# Why a wider repulsion can hurt less

In a superconductor, phonons attract electrons only at low frequencies, while the Coulomb repulsion acts over a far wider range. The two-square-well model gives each a sharp edge: an attraction $\lambda=0.5$ up to $\omega_c=20$ meV, and a repulsion $\mu$ up to $E$. Everything above $\omega_c$ can then be folded into one number, an effective repulsion $\mu^*$ felt by the frequencies below it. The normal state becomes unstable when

$$\frac{L(\lambda-\mu^*)}{1+\lambda}\ge 1 .$$

Here $L=\sum 1/(n+\tfrac12)$ runs over the positive Matsubara frequencies $\pi T(2n+1)$ below $\omega_c$, with $k_B=\hbar=1$. It grows on cooling, as more frequencies fit in.

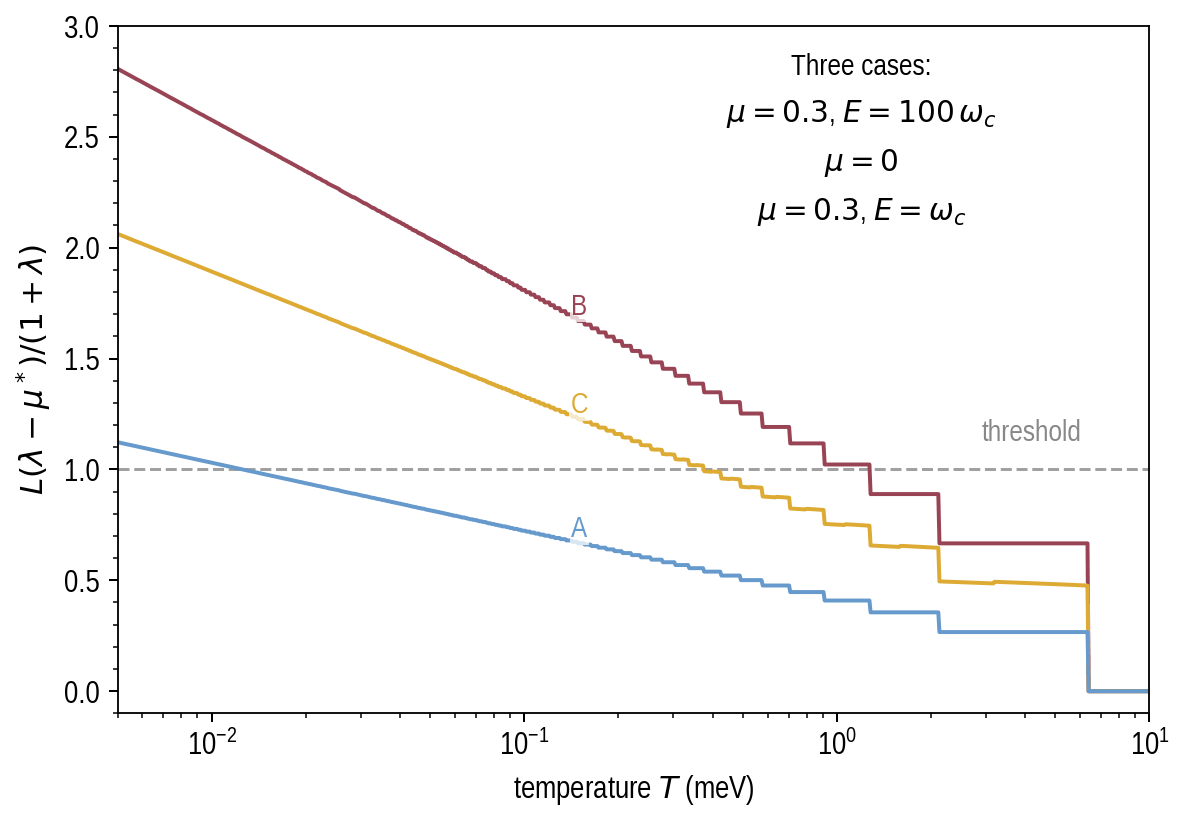

At any one temperature $L$ is the same for all three curves, so their heights compare $\lambda-\mu^*$ directly. Without repulsion nothing is subtracted, which gives the highest curve, B. If the repulsion stops at $\omega_c$, there is nothing above to fold in: $\mu^*=\mu=0.3$, and the curve must stand at $(0.5-0.3)/0.5=0.4$ of B's height. Check at the left edge which of the lower two does.

The remaining curve has the same $\mu$, but its repulsion reaches a hundred times further. Its height at the left edge gives

$$\mu^*\approx0.5\left(1-\frac{2.06}{2.80}\right)\approx0.13 ,$$

less than half of $\mu$. Repulsion has been added, and its effect on pairing has shrunk.

The reason is a change of sign. The gap function can be positive below $\omega_c$ and negative above it, and a repulsive coupling between parts of opposite sign favours pairing. With $E=\omega_c$ there is no upper part to take the other sign.

The transition temperature is the highest $T$ at which a curve reaches the dashed line. Between the two curves with $\mu=0.3$, these points lie about one and a half decades apart: the wider repulsion raises the transition temperature some thirtyfold.